Quadratic suppression of step error by the five-frame algorithm

A phase-shifting interferometer records several images, called frames, of one fringe pattern. It advances the interference phase by a fixed step between frames and computes the phase φ at each pixel from the recorded intensities. This guide derives the phase that the Schwider–Hariharan five-frame algorithm returns when every step, meant to be π/2, is in fact π/2 + ε. We shall find that the error has no term linear in ε and begins with (ε²/4) sin 2φ. At each line marked "Predict", write down your answer before reading on.

1. Premises and conventions

Angles are in radians unless a degree sign is written. The speed of light is c, and arg denotes the angle of a complex number measured from the positive real axis.

P1. A Fizeau interferometer illuminates a reference face and the front face of a glass carrier wafer at normal incidence. At the pixel considered, the faces are separated by a gap of width L and refractive index 1. The gap stays fixed during the measurement.

P2. The model contains two mutually coherent waves of the same polarization, one reflected once by each face. It contains no wave from the back of the carrier and no wave that makes more than one round trip in the gap.

P3. Five frames are recorded, labelled k = −2, −1, 0, 1, 2. During frame k the laser frequency is held at νₖ = ν₀ + kΔν, so the four frequency steps are equal. The central wavelength is λ₀ = c/ν₀.

P4. The detector is linear and free of noise. The intensities of the two waves are nonzero and, like the phase changes on reflection, are the same in all five frames.

P5. The step error ε, defined in section 2, satisfies |ε| < π/2.

2. From frequency tuning to a phase step

The wave from the carrier travels the extra distance 2L. We count the interference phase as increasing with the gap, and write φᵣ for the constant contributed by the reflections. The phase in frame k is then

Φₖ = 4πLνₖ/c + φᵣ.

By the two-beam interference law, the recorded intensity is A + B cos Φₖ. Here A is the sum of the two intensities and B is twice their geometric mean, so B > 0. Inserting νₖ from P3 gives

Iₖ = A + B cos(φ + kα),   (1)

with

φ = 4πL/λ₀ + φᵣ,   α = 4πLΔν/c.   (2)

The phase φ that we want to measure is thus the phase of the central frame, and α is the phase step.

Predict: the frequency step is chosen to give α = π/2 for a gap L₀, but the actual gap is L. Are the four phase steps still equal to one another?

They are, because α in (2) does not depend on k. Setting α = π/2 at L = L₀ fixes Δν = c/(8L₀). With this Δν the actual step is α = (π/2)L/L₀, which we write as

α = π/2 + ε,   ε = (π/2)(L − L₀)/L₀.   (3)

Each step is wrong by the same angle ε, and frame k is displaced from its intended phase by kε. Premise P5 corresponds to 0 < L < 2L₀.

Equations (1) to (3) hold pixel by pixel. Whenever we describe the error as a function of φ, we hold ε fixed. In the instrument, advancing φ by 2π takes a gap change of λ₀/2, which by (3) changes ε by πλ₀/(4L₀). Section 9 evaluates this change.

3. Building the algorithm for correct steps

Put ε = 0 in (1). The five frames become

I₋₂ = A − B cos φ,
I₋₁ = A + B sin φ,
I₀ = A + B cos φ,
I₁ = A − B sin φ,
I₂ = A − B cos φ.

Predict: which combinations of the frames remove A and leave the same multiple of sin φ and of cos φ?

The difference I₋₁ − I₁ equals 2B sin φ. For the cosine there are two candidates, I₀ − I₋₂ and I₀ − I₂, each equal to 2B cos φ. The five-frame algorithm adds the two candidates and doubles the sine signal to match:

N = 2(I₋₁ − I₁),   D = 2I₀ − I₋₂ − I₂.   (4)

For correct steps N = 4B sin φ and D = 4B cos φ. The algorithm returns the phase

ψ = arg(D + iN),   (5)

so that tan ψ = N/D wherever D is nonzero, and the signs of N and D fix the quadrant. For ε = 0 we have D + iN = 4B exp(iφ), and therefore ψ = φ up to a multiple of 2π.

4. The same algorithm with wrong steps

Now keep the recipe (4) and (5), but feed it the frames (1) with a general step α.

Predict: does the background A enter the result? Does any sin φ leak into D, or any cos φ into N?

The background cancels for any α, because the weights of the frames add to zero in both N and D. For the second question, use the addition theorem for frames placed symmetrically about the centre:

cos(φ − kα) − cos(φ + kα) = 2 sin φ sin kα,
cos(φ − kα) + cos(φ + kα) = 2 cos φ cos kα.

A difference of such frames is proportional to sin φ, and the modulated part of their sum is proportional to cos φ. N is built from a difference, and D from a sum and the central frame, so there is no leakage. The first identity with k = 1 gives

N = 4B sin α sin φ.

The second identity with k = 2 gives

D = 2B cos φ − 2B cos φ cos 2α = 4B sin²α cos φ,

where we used 1 − cos 2α = 2 sin²α. Since sin α = sin(π/2 + ε) = cos ε, the two signals are

N = 4B cos ε sin φ,   D = 4B cos²ε cos φ.   (6)

By P5, cos ε is positive. N therefore has the sign of sin φ and D has the sign of cos φ, so ψ lies in the same quadrant as φ. Dividing N by D, for cos φ ≠ 0, gives the first result:

tan ψ = tan φ / cos ε.   (7)

Both A and B have dropped out. The step error acts through the factor cos ε, which is even in ε and has zero slope at ε = 0. Steps that are too long and steps that are too short by the same angle give the same returned phase.

5. From the tangent to the phase error

Define the phase error as the returned phase minus the true phase, Δφ = ψ − φ, choosing the multiple of 2π in ψ that makes |Δφ| smallest.

Predict: at which phases does Δφ vanish, and what is its sign for 0 < φ < π/2?

By (6), the point (D, N) moves on an ellipse as φ varies. Its semi-axis along D is shorter than its semi-axis along N by the factor cos ε. Compressing a circle along one axis leaves the directions of the four points on the axes unchanged, so Δφ vanishes at multiples of π/2. For ε ≠ 0, every other point is turned towards the N axis. The error is thus positive in the first and third quadrants and negative in the second and fourth, which is the sign pattern of sin 2φ.

To find its size, combine the two signals in (6):

D + iN = 4B cos ε (cos ε cos φ + i sin φ).

Euler's formula turns the bracket into

(1/2)(1 + cos ε) exp(iφ) − (1/2)(1 − cos ε) exp(−iφ).

The half-angle identities identify the two coefficients as cos²(ε/2) and sin²(ε/2). Taking the first term out as a factor gives

D + iN = 4B cos ε cos²(ε/2) exp(iφ) [1 − r exp(−2iφ)],   (8)

where

r = tan²(ε/2).   (9)

P5 ensures 0 ≤ r < 1. The arguments of the factors in a product add. The real factor in front is positive and contributes nothing, and exp(iφ) contributes the true phase. What remains is the error:

Δφ = arg[1 − r exp(−2iφ)].   (10)

The bracket has imaginary part r sin 2φ and real part 1 − r cos 2φ. The real part is positive because r < 1, so the principal branch of the arctangent applies:

Δφ = arctan[r sin 2φ / (1 − r cos 2φ)].   (11)

No expansion in ε has been made, and (11) holds at every φ, including the points where tan φ is undefined.

Predict: what is the largest value of Δφ as φ varies? Think of the path that the bracket in (10) follows in the complex plane.

The bracket moves on a circle of radius r centred on 1. Its argument is greatest where a line from the origin touches the circle. The origin, the centre and the point of contact form a right triangle with hypotenuse 1, in which the side opposite the origin has length r. Hence

max |Δφ| = arcsin r = arcsin[tan²(ε/2)].   (12)

Differentiating (11) locates the extremes:

d(Δφ)/dφ = 2r(cos 2φ − r)/(1 − 2r cos 2φ + r²).

For r > 0 the derivative vanishes at cos 2φ = r. As ε tends to zero, the extremes approach the odd multiples of π/4.

6. The leading order and its remainder

Predict: r begins with which power of ε, and with what coefficient?

From tan x = x + x³/3 + O(x⁵) with x = ε/2,

r = ε²/4 + ε⁴/24 + O(ε⁶).   (13)

To expand the error in r, note that the argument in (10) is the imaginary part of a logarithm. For |u| < 1 the series ln(1 − u) = −u − u²/2 − u³/3 − … converges. Put u = r exp(−2iφ). The imaginary part of −uⁿ is rⁿ sin 2nφ, so

Δφ = r sin 2φ + (r²/2) sin 4φ + (r³/3) sin 6φ + …   (14)

Inserting (13) and collecting powers of ε gives

Δφ = (ε²/4) sin 2φ + ε⁴[(1/24) sin 2φ + (1/32) sin 4φ] + O(ε⁶).

The leading term is the main result:

Δφ ≈ (ε²/4) sin 2φ.   (15)

We can bound what (15) leaves out. Replacing r by ε²/4 in the first term of (14) changes it by at most r − ε²/4, which is not negative because |tan x| ≥ |x| for |x| < π/2. In each later term the factor 1/n is at most 1/2 and the sine is at most 1 in magnitude. These terms together are therefore bounded by the geometric series (r² + r³ + …)/2. For every φ,

|Δφ − (ε²/4) sin 2φ| ≤ r − ε²/4 + r²/[2(1 − r)].   (16)

Predict: if φ is spread uniformly over a fringe, what are the mean and the root-mean-square value of the error?

Each sine in (14) averages to zero, so the mean error is zero. The sines are mutually orthogonal and each has mean square 1/2. The root-mean-square error σ therefore obeys

σ² = (1/2)(r² + r⁴/4 + r⁶/9 + …),   (17)

and to leading order σ = ε²/(4√2).

7. Why the linear term is absent

In section 3 we had two candidates for the cosine signal and gave them equal weight. To see what that choice achieves, give them the weights w and 1 − w instead:

D(w) = 2[w(I₀ − I₋₂) + (1 − w)(I₀ − I₂)].

For correct steps D(w) = 4B cos φ, whatever the value of w. The five-frame algorithm is the case w = 1/2. The cases w = 0 and w = 1 each use four frames.

Predict: with a step error, for which w does the returned phase have no term linear in ε?

Apply the identity cos a − cos b = 2 sin[(a + b)/2] sin[(b − a)/2] to the two candidates, with α = π/2 + ε:

I₀ − I₋₂ = 2B cos ε cos(φ − ε),
I₀ − I₂ = 2B cos ε cos(φ + ε).

The two candidates are shifted in phase by equal and opposite amounts. Expanding the cosines gives

D(w) = 4B cos ε [cos ε cos φ + (2w − 1) sin ε sin φ].

A small change of the signals changes their argument by

dψ = (D dN − N dD)/(D² + N²).   (18)

At ε = 0 the signals are 4B cos φ and 4B sin φ. The derivative of N with respect to ε is zero there, and that of D(w) is 4B(2w − 1) sin φ. Equation (18) then gives

Δφ = (1 − 2w) ε sin²φ + O(ε²).   (19)

The linear term vanishes at all phases if and only if w = 1/2. The two four-frame choices have linear errors of opposite sign, and equal weighting cancels them.

To measure what the fifth frame gains, take w = 0 and repeat the steps that led to (8). Euler's formula gives

cos(φ + ε) + i sin φ = cos(ε/2) exp[i(φ + ε/2)] [1 − i tan(ε/2) exp(−i(2φ + ε))].

The last bracket moves on a circle of radius |tan(ε/2)| centred on 1. By the triangle argument of section 5, the four-frame error consists of a constant ε/2 and a ripple with

four-frame ripple amplitude = arcsin |tan(ε/2)|.   (20)

Compare this with (12): the fifth frame replaces the radius of the circle by its square. To leading order the ripple amplitude falls from |ε|/2 to ε²/4, that is, by the factor 2/|ε|.

Predict: does the cancellation survive if the steps are unequal? Let ε = 0, and let frame k = 1 alone be displaced in phase by a small angle η.

It does not survive. Now I₁ = A − B sin(φ + η), so N changes by 2Bη cos φ to first order, while D is unchanged. Equation (18) gives Δφ = (η/2) cos²φ + O(η²), which is linear in η. The quadratic law (15) rests on the equal steps of P3.

It also rests on referring the phase to the central frame. The first frame has the true phase φ − π − 2ε. If we took ψ − π as its phase, we would be wrong by 2ε + Δφ, which contains a linear term. The returned phase is therefore to be converted to height with the central wavelength λ₀.

8. From phase error to height error

Let z be the height of the carrier's front face, counted positive towards a plane reference face, so that raising z narrows the gap. By (2),

φ = constant − 4πz/λ₀.

We take the whole number of fringes as known and convert ψ to height by this same relation.

Predict: what height error results, and how often does it repeat as the gap changes?

The measured height minus the true height is Δz = −λ₀Δφ/(4π). With (15),

Δz ≈ −[λ₀ε²/(16π)] sin 2φ.   (21)

By (12), its amplitude without expansion in ε is

H = [λ₀/(4π)] arcsin[tan²(ε/2)].   (22)

Inserting (3) into the amplitude of (21) expresses the leading order through the gap mismatch:

H ≈ (πλ₀/64) [(L − L₀)/L₀]².   (23)

The error (11) has period π in φ, whereas the fringes have period 2π. A flat carrier that is tilted against the reference thus appears to carry a ripple with two periods per fringe, one for each change of λ₀/4 in the gap. Its peak-to-valley height is 2H.

9. Numerical illustration: a glass carrier in a wavelength-tuned Fizeau

Take a model instrument that obeys P1 to P5, with a central wavelength of 633 nm. Its frequency step is set for a gap of L₀ = 45 mm, so Δν = c/(8L₀) = 832.8 MHz. The front face of the glass carrier actually lies at L = 46 mm. By (3), each phase step is 92.0°, and the step error is

ε = 2.0° = 0.03491 rad.

Across one fringe ε changes by πλ₀/(4L₀) = 1.1 × 10⁻⁵ rad, a fraction 3.2 × 10⁻⁴ of its value. As in section 2, we evaluate the ripple at fixed ε.

Consider a pixel whose true phase is φ = 45°. Assume the model values A = 1 and B = 0.8, in arbitrary units of intensity. Equation (1) gives the frames

I₋₂ = 0.3962323
I₋₁ = 1.5455987
I₀ = 1.5656854
I₁ = 0.4149170
I₂ = 0.4751528

Predict: will the returned phase lie above or below the true phase, and by how much?

From (4), N = 2.261363 and D = 2.259986. Their ratio is 1.000610, which equals 1/cos ε, as (7) requires when tan φ = 1. The returned phase is ψ = 45.01746°. It lies above the true phase by

Δφ = 3.0468 × 10⁻⁴ rad.

The leading-order formula (15) gives 3.0462 × 10⁻⁴ rad. The difference between the two, 6.2 × 10⁻⁸ rad, is within the bound of 1.08 × 10⁻⁷ rad set by (16). The height error at this pixel is Δz = −15.3 pm, so the surface is reported farther from the reference than it is.

Over a whole fringe, (12) gives a largest phase error of 3.047 × 10⁻⁴ rad. The height ripple (22) has the amplitude H = 15.35 pm, against 15.34 pm from the leading-order form (23). Its peak-to-valley height is 30.7 pm, and its root-mean-square value, λ₀σ/(4π) with σ from (17), is 10.9 pm.

Predict: how large would the ripple be if the first frame were discarded, so that w = 0?

The factor 2/|ε| from section 7 is 57.3. Equation (20) gives a phase amplitude of 0.0175 rad, or a height amplitude of 879 pm, which is 57.3 times H. In this model, a step error of 2.0° therefore prints a false ripple of amplitude 879 pm on the glass carrier with four frames, and of 15.3 pm with five.

The five-frame ripple falls with slope 2 as the step error becomes small and the four-frame ripple only with slope 1, so the gain from the fifth frame grows as the steps improve. The plot shows both height amplitudes against |ε| on logarithmic axes for λ₀ = 633 nm, with a vertical line at the 2.0° of our example. The leading-order amplitude λ₀ε²/(16π) from (21) falls visibly below the exact result (22) only when the step error reaches tens of degrees.

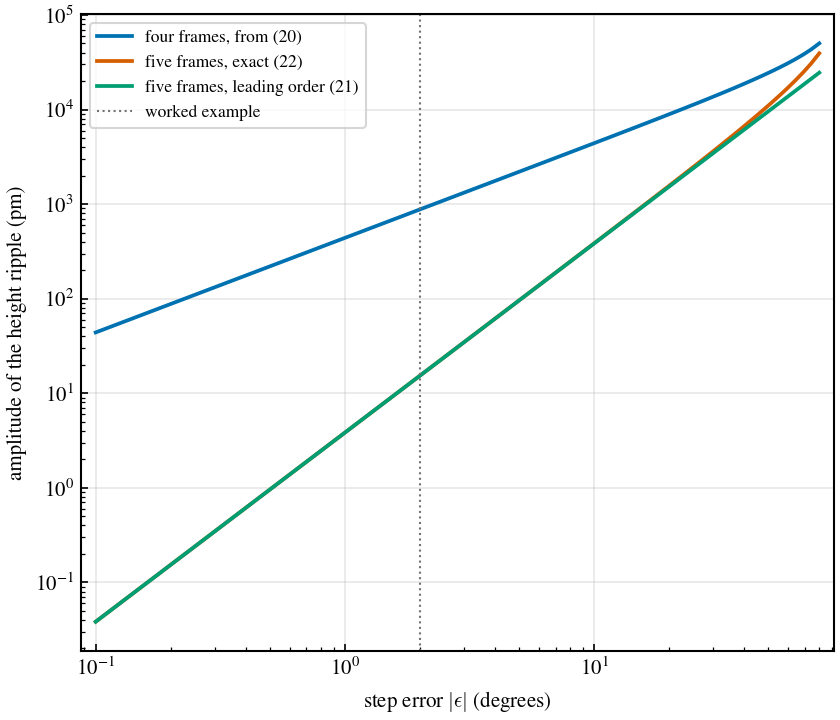

